# Repulsion alone does not give the order of the levels

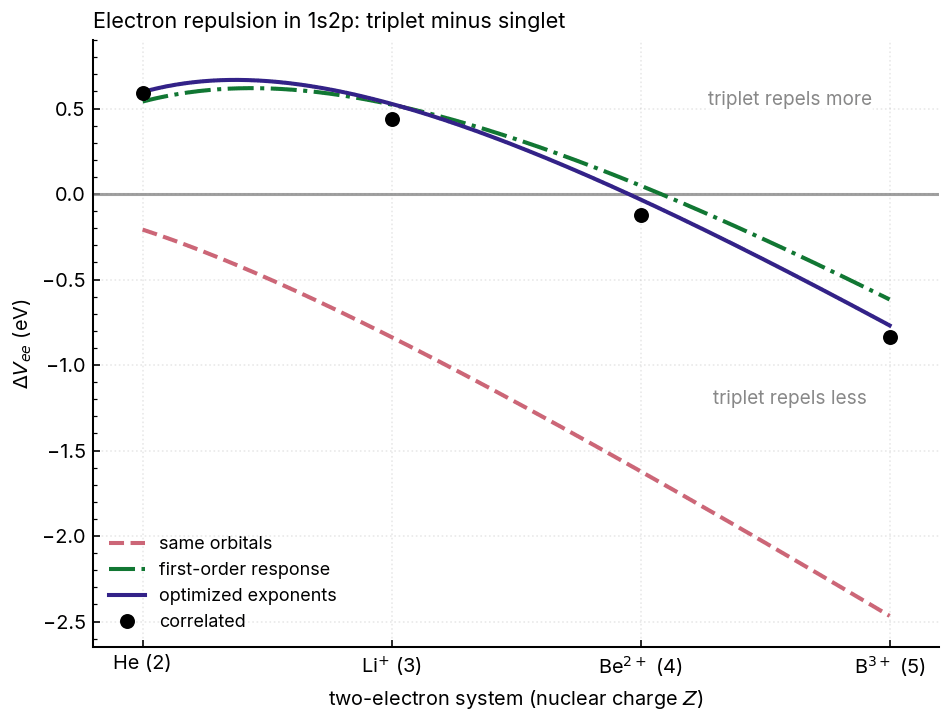

The authors look at the black points, which lie above zero for He and Li⁺ and below it for Be²⁺ and B³⁺. They conclude that the singlet is the lower level in the first two ions and the triplet in the last two. This does not follow.

The vertical axis shows only the difference in electron repulsion, $\Delta V_{ee}$ (triplet minus singlet). The level order depends on the total energy:

$$\Delta E=\Delta T+\Delta V_{ne}+\Delta V_{ee},$$

where $T$ is the kinetic energy and $V_{ne}$ the attraction to the nucleus.

On the dashed curve the authors' reasoning would work. There both states are forced to use the same orbitals, so $\Delta T$ and $\Delta V_{ne}$ vanish and repulsion is the whole difference. But at He the black point lies about 0.8 eV above that curve, on the other side of zero. The orbitals have changed between the two states, so the other two terms can no longer be ignored.

**What is needed** is the total energy of both states for each ion, from the same correlated calculations (nucleus fixed, relativity left out). For He, the missing terms reverse the verdict:

$$\Delta E\approx 0.25-1.09+0.59=-0.25\ \text{eV}.$$

The triplet is lower although its electrons repel each other more. Its outer electron sits closer to the nucleus, on average 2.4 Å away instead of 2.7 Å, and the extra attraction outweighs the other two terms.

Be²⁺ gives a second warning. Its point is the closest of the four to zero, which might suggest nearly equal levels. Yet the triplet is lower by 1.75 eV, about seven times the splitting in He. Repulsion supplies only 0.12 eV of that.

The triplet is in fact the lower level in all four systems. The change of sign between Li⁺ and Be²⁺ is real, but it marks a change in the repulsion balance, not in the level order. The authors should withdraw the claim and add a plot of $\Delta E$.